# Strain–frequency trade-off of a piezoresistive cantilever accelerometer

## Statement

A light uniform cantilever of length $L$, thickness $h$, width $b$ and Young modulus $E$ is clamped to a frame and carries a point mass $m$ at its tip. Let $\omega_0$ be its undamped angular resonance frequency. A constant acceleration $a$ of the frame along the thickness direction produces, on the surface at the clamped end (the root), the strain

$$\varepsilon_r=\frac{3\,h\,a}{2L^2\omega_0^2},\qquad \omega_0^2=\frac{E\,b\,h^3}{4\,m\,L^3}. \tag{1}$$

A piezoresistor of gauge factor $G$ concentrated at that place changes its resistance $R$ by

$$\frac{\Delta R}{R}=G\,\varepsilon_r=\frac{3\,G\,h\,a}{2L^2\omega_0^2}. \tag{2}$$

At given $G$, $h$ and $L$, the mass, the width and the Young modulus enter only through $\omega_0$.

For a resistor that extends a length $\ell$ from the root and a depth $d$ below the surface, the right side of (2) is multiplied by $\eta=(1-\ell/2L)(1-d/h)$. The static sensitivity $S=\Delta R/(Ra)$ then obeys

$$S\,\omega_0^2=\frac{3\,\eta\,G\,h}{2L^2}. \tag{3}$$

This is the trade-off: with the length, the thickness and the resistor fixed, doubling the resonance frequency divides the sensitivity by four.

## Premises and conventions

The coordinate $x$ runs along the beam from the root, $x=0$, to the tip, $x=L$. The coordinate $z$ runs through the thickness, from $-h/2$ to $+h/2$, and the surface $z=+h/2$ is called the top. The deflection $w(x,t)$ is measured along $+z$ relative to the frame, and $u(t)=w(L,t)$ is the tip deflection. Primes denote derivatives with respect to $x$, and dots derivatives with respect to the time $t$. Tensile strain and stress are positive. The ordinary resonance frequency is $f_0=\omega_0/2\pi$.

Equations (1) to (3) hold under four premises.

**P1. Beam.** The beam is straight, homogeneous and linearly elastic, has a constant rectangular cross-section, and is free of stress when unloaded. It bends as an Euler–Bernoulli beam: cross-sections stay plane and normal to the axis, the stress is uniaxial along $x$, and the equations are linearised in the slope, $|w'|\ll1$. The modulus $E$ is the one along $x$. The clamp is rigid, so that $w=w'=0$ at $x=0$.

**P2. Mass.** The mass of the beam is set to zero, which is the meaning of "light". The mass $m$ is a point on the beam axis at $x=L$ and has no rotary inertia.

**P3. Loading.** The frame translates along $z$ without rotating. Its position in an inertial system is $Z(t)$. Gravity, if present, acts along the same axis with the component $g_z$, and the measured acceleration is defined as $a=\ddot Z-g_z$. Damping is a force $-c\dot u$ on the point mass, with constant $c>0$.

**P4. Resistor.** The resistor has the elastic constants of the beam and is electrically insulated from the rest of it. Its current flows along $x$, its temperature is constant, and its resistivity is uniform in the unloaded state and changes linearly with stress. Resistance changes are taken to first order in the strain.

## Derivation

### 1. Strain and bending moment

By P1 a cross-section turns through the angle $w'$. A point at height $z$ therefore moves along the beam by $\xi(x)-zw'$, where $\xi$ is the axial displacement of the mid-plane. The axial strain is the derivative of this displacement, $\xi'-zw''$, and the stress $\sigma$ is $E$ times the strain.

The term in $z$ integrates to zero over the section, so the axial force is $Ebh\,\xi'$. No axial load acts, by P3. Hence $\xi'=0$ and

$$\varepsilon(x,z)=-z\,w''(x). \tag{4}$$

The bending moment $M$ is counted positive when it makes $w''$ positive. Integration of the stress over the section gives

$$M=-\int_{-h/2}^{h/2}\sigma\,z\,b\,dz=EI\,w'',\qquad I=b\int_{-h/2}^{h/2}z^2\,dz=\frac{bh^3}{12}. \tag{5}$$

### 2. Shape and stiffness

Let $P$ be the force along $+z$ that the point mass exerts on the tip. The mass exerts no couple, because it has no rotary inertia. Since the beam is massless, the moments on the part between $x$ and $L$ balance at every instant, in motion as well as at rest. Thus

$$EI\,w''=P\,(L-x).$$

Integrating twice with $w'(0)=0$ and $w(0)=0$ gives

$$w'=\frac{P}{EI}\left(Lx-\frac{x^2}{2}\right),\qquad w=\frac{P\,x^2(3L-x)}{6EI}.$$

At the tip, $u=PL^3/(3EI)$. The beam therefore acts on the mass as a spring, $P=ku$, of stiffness

$$k=\frac{3EI}{L^3}=\frac{Ebh^3}{4L^3}. \tag{6}$$

Eliminating $P$ in favour of $u$ removes $EI$ from the shape:

$$w=u\,\phi(x),\qquad \phi(x)=\frac{x^2(3L-x)}{2L^3},\qquad \phi''(x)=\frac{3(L-x)}{L^3}. \tag{7}$$

### 3. Strain in terms of the tip deflection

Substitution of (7) into (4) gives the strain throughout the beam,

$$\varepsilon(x,z)=-\frac{3\,z\,(L-x)}{L^3}\,u .$$

Its magnitude is greatest at $x=0$, $z=\pm h/2$. With $\varepsilon_r$ defined as the value on the top surface at the root,

$$\varepsilon_r=-\frac{3h}{2L^2}\,u,\qquad \varepsilon(x,z)=\varepsilon_r\,\frac{2z}{h}\left(1-\frac{x}{L}\right). \tag{8}$$

The ratio of strain to tip deflection is geometric: it contains $h$ and $L$, and none of $m$, $b$ and $E$.

Equation (7) also gives the tip slope, $w'(L)=3u/(2L)$, which is the steepest slope on the beam. By (8) the small-slope condition of P1 becomes

$$|w'(L)|=|\varepsilon_r|\,\frac{L}{h}\ll1. \tag{9}$$

### 4. Tip deflection in terms of the acceleration

The acceleration of the mass in the inertial system is $\ddot Z+\ddot u$. The forces on it are the reaction $-ku$ of the beam, the damping force and its weight. Newton's second law reads

$$m(\ddot Z+\ddot u)=-ku-c\dot u+mg_z .$$

Dividing by $m$ and using the definition of $a$ gives

$$\ddot u+2\zeta\omega_0\dot u+\omega_0^2u=-a,\qquad \omega_0^2=\frac{k}{m},\qquad \zeta=\frac{c}{2m\omega_0}. \tag{10}$$

With (6), this $\omega_0^2$ is the one stated in (1). Because the damping ratio $\zeta$ is positive, the free solutions of (10) decay, and under constant $a$ the deflection settles at

$$u=-\frac{a}{\omega_0^2}. \tag{11}$$

The minus sign means that the mass lags behind the frame. Inserting (11) into (8) yields

$$\varepsilon_r=\frac{3ha}{2L^2\omega_0^2},$$

which proves (1). For $a>0$ the top surface is stretched and the bottom surface is compressed by the same amount. The quantities $m$, $b$ and $E$ affect the deflection through the ratio $k/m=\omega_0^2$, and they are absent from the conversion (8) of deflection into strain.

### 5. From strain to resistance

A small element of the resistor, of length $s$, cross-section $A$ and resistivity $\rho_e$, has the resistance $R=\rho_e s/A$. To first order,

$$\frac{\Delta R}{R}=\frac{\Delta\rho_e}{\rho_e}+\frac{\Delta s}{s}-\frac{\Delta A}{A}.$$

Under the uniaxial stress $\sigma=E\varepsilon$ the length changes by $\Delta s/s=\varepsilon$. The area changes by $\Delta A/A=-(\nu_y+\nu_z)\varepsilon$, where $\nu_y$ and $\nu_z$ are the Poisson ratios for contraction along the width and the thickness. By P4 the resistivity changes by $\Delta\rho_e/\rho_e=\pi_l\sigma$, which defines the longitudinal piezoresistive coefficient $\pi_l$. Adding the three terms,

$$\frac{\Delta R}{R}=G\,\varepsilon,\qquad G=1+\nu_y+\nu_z+\pi_lE. \tag{12}$$

Setting $\varepsilon=\varepsilon_r$ proves (2). Equation (12) shows why the statement is made at given $G$: if $\pi_l$ is held fixed instead, the Young modulus also enters through the gauge factor.

### 6. A resistor of finite size

Let the resistor occupy $0\le x\le\ell$ and $h/2-d\le z\le h/2$, with constant width, $\ell\le L$ and $d\le h$. Divide it into filaments of equal cross-section parallel to $x$.

The elements of one filament are in series, so its fractional resistance change is $G$ times the mean strain along it. The filaments are in parallel and have equal conductances in the unloaded state. To first order, the fractional change of the whole resistance is therefore the mean of those of the filaments. With (8),

$$\frac{\Delta R}{R}=G\varepsilon_r\left[\frac1\ell\int_0^\ell\left(1-\frac xL\right)dx\right]\left[\frac1d\int_{h/2-d}^{h/2}\frac{2z}{h}\,dz\right]=\eta\,G\,\varepsilon_r,$$

where the two brackets give

$$\eta=\left(1-\frac{\ell}{2L}\right)\left(1-\frac dh\right). \tag{13}$$

Inserting (1) and dividing by $a$ proves (3). As $\ell/L$ and $d/h$ tend to zero, $\eta$ tends to 1 and (2) is recovered.

## Consequences

### Sensitivity and bandwidth

Let $a(t)$ be the real part of $\hat a\,e^{i\omega t}$, and put $r=\omega/\omega_0$. The steady solution of (10) has the complex amplitude

$$\hat u=-\frac{\hat a}{\omega_0^2}\,H,\qquad H=\frac{1}{1-r^2+2i\zeta r}.$$

Equation (8) holds at every instant, so the amplitude of $\Delta R/R$ is $SH\hat a$. Define the bandwidth $\omega_B$ by $|H|^2=1/2$. This condition reads $r^4-2(1-2\zeta^2)r^2-1=0$, and its single positive root for $r^2$ is

$$\frac{\omega_B^2}{\omega_0^2}=1-2\zeta^2+\sqrt{(1-2\zeta^2)^2+1}. \tag{14}$$

At fixed damping ratio the bandwidth is proportional to $\omega_0$, and by (3) the product $S\omega_B^2$ is fixed by $h$, $L$ and the resistor. For $\zeta=1/\sqrt2$, equation (14) gives $\omega_B=\omega_0$, so that (3) holds with the bandwidth in place of the resonance frequency.

### Dependence on the parameter that is varied

The inverse-square law presupposes a fixed ratio $h/L^2$. Writing out $\omega_0^2$ in (1) gives

$$\varepsilon_r=\frac{6\,m\,a\,L}{E\,b\,h^2}. \tag{15}$$

Comparing (15) with the expression for $\omega_0$ gives the following proportionalities when one parameter is varied and the others, including $a$, are held fixed.

| Parameter varied | $\omega_0$ varies as | $\varepsilon_r$ varies as | Resulting law |
|---|---|---|---|
| mass $m$ | $m^{-1/2}$ | $m$ | $\varepsilon_r\propto\omega_0^{-2}$ |
| width $b$ | $b^{1/2}$ | $b^{-1}$ | $\varepsilon_r\propto\omega_0^{-2}$ |
| modulus $E$ | $E^{1/2}$ | $E^{-1}$ | $\varepsilon_r\propto\omega_0^{-2}$ |
| thickness $h$ | $h^{3/2}$ | $h^{-2}$ | $\varepsilon_r\propto\omega_0^{-4/3}$ |
| length $L$ | $L^{-3/2}$ | $L$ | $\varepsilon_r\propto\omega_0^{-2/3}$ |

Of these five ways to raise the resonance frequency by a given factor, shortening the beam loses the least strain. To gain strain at a prescribed $\omega_0$, the ratio $h/L^2$ has to be increased, and the mass has to be matched to the new beam according to

$$m=\frac{Ebh^3}{4L^3\omega_0^2}. \tag{16}$$

### First-order effect of the beam's own mass

Relax P2 by giving the beam a uniformly distributed mass $m_b=\mu m$ with $\mu\ll1$, and keep $\omega_0^2=k/m$ as a definition. Under constant acceleration the distributed inertial load has its resultant at $x=L/2$. The magnitude of the root moment rises from $m|a|L$ to $(m+m_b/2)|a|L$, so the root strain is multiplied by $1+\mu/2$.

The undamped fundamental frequency $\omega_1$ follows from Rayleigh's principle, by which the ratio of elastic energy to the mass-weighted square of the displacement is stationary at a mode shape. The added load is of order $\mu$, so the mode differs from $\phi$ of (7) by order $\mu$. Using $\phi$ in the quotient then leaves an error of order $\mu^2$. With $\phi(L)=1$, $EI\int_0^L\phi''^2dx=k$ and $\int_0^L\phi^2dx=33L/140$,

$$\omega_1^2=\frac{k}{m+\tfrac{33}{140}m_b}\left[1+O(\mu^2)\right]=\omega_0^2\left[1-\frac{33}{140}\mu+O(\mu^2)\right].$$

Expressing the root strain through $\omega_1$, and using $\tfrac12-\tfrac{33}{140}=\tfrac{37}{140}$, gives

$$\varepsilon_r=\frac{3ha}{2L^2\omega_1^2}\left[1+\frac{37}{140}\mu+O(\mu^2)\right]. \tag{17}$$

The product of root strain and squared resonance frequency thus exceeds its light-beam value by the fraction $37\mu/140$, to first order.

## Numerical illustration

Consider a model of a beam etched from the device layer of a silicon-on-insulator (SOI) wafer, with $L$ = 250 µm, $h$ = 2 µm and $b$ = 20 µm. Its gold tip mass is represented by the point mass of P2 and is chosen to give $f_0$ = 2 kHz. The resistor has $\ell$ = 25 µm and $d$ = 0.2 µm, and the acceleration is $a$ = 10 m/s².

The assumed parameters of the model are a Young modulus $E$ = 170 GPa, a gauge factor $G$ = 50 and a beam density $\rho_m$ = 2300 kg/m³. Results that depend on them belong to the model.

**Deflection and strain.** The angular frequency is $\omega_0$ = 1.26 × 10⁴ s⁻¹. By (11) the tip lags by $|u|$ = 63.3 nm, and by (1) the root strain is $\varepsilon_r$ = 3.04 × 10⁻⁶. Neither value depends on the assumed parameters. The tip slope (9) is 3.80 × 10⁻⁴, in agreement with the small-slope premise.

The curves of root strain against resonance frequency cross at the model beam, $f_0$ = 2 kHz, and above this frequency the one for a varied length lies highest. Each follows from (15) for the light beam when one parameter is varied and the others, including $a$ = 10 m/s², keep their model values. At 4 kHz the strain has fallen to 1.91 × 10⁻⁶ if the beam is shortened, to 1.21 × 10⁻⁶ if it is thickened, and to 7.60 × 10⁻⁷ if the mass, the width or the modulus is changed.

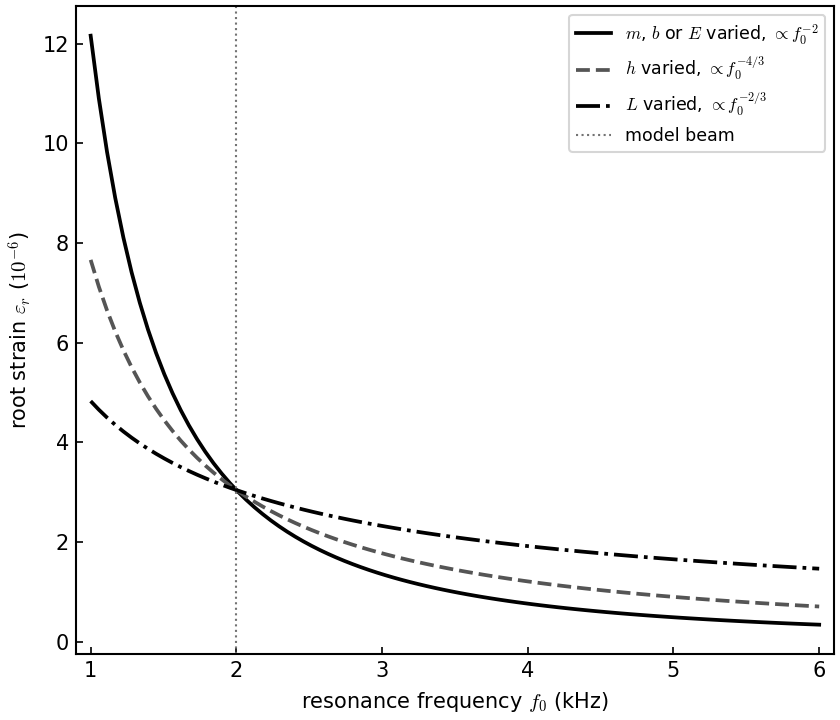

**Required mass.** Equation (6) gives $k$ = 0.435 N/m, and (16) requires a gold mass of $m$ = 2.76 × 10⁻⁹ kg. The root stress is $E\varepsilon_r$ = 0.517 MPa. The beam itself has the mass $m_b=\rho_m bhL$ = 2.30 × 10⁻¹¹ kg, so that $\mu$ = 0.00835. The first-order correction in (17) is 0.22 %.

**Signal.** A resistor concentrated at the root surface would give $\Delta R/R$ = 1.52 × 10⁻⁴ by (2). For the stated resistor, (13) gives $\eta$ = 0.855, so that $\Delta R/R$ = 1.30 × 10⁻⁴ and $S$ = 1.30 × 10⁻⁵ s²/m.

**Trade-off.** For this length, thickness and resistor, (3) fixes

$$S f_0^2=\frac{3\eta Gh}{8\pi^2L^2}$$

at 52.0 m⁻¹. Raising the resonance of the light beam to 4 kHz requires the gold mass to be reduced to 6.89 × 10⁻¹⁰ kg, and the sensitivity falls to 3.25 × 10⁻⁶ s²/m, one quarter of its value at 2 kHz.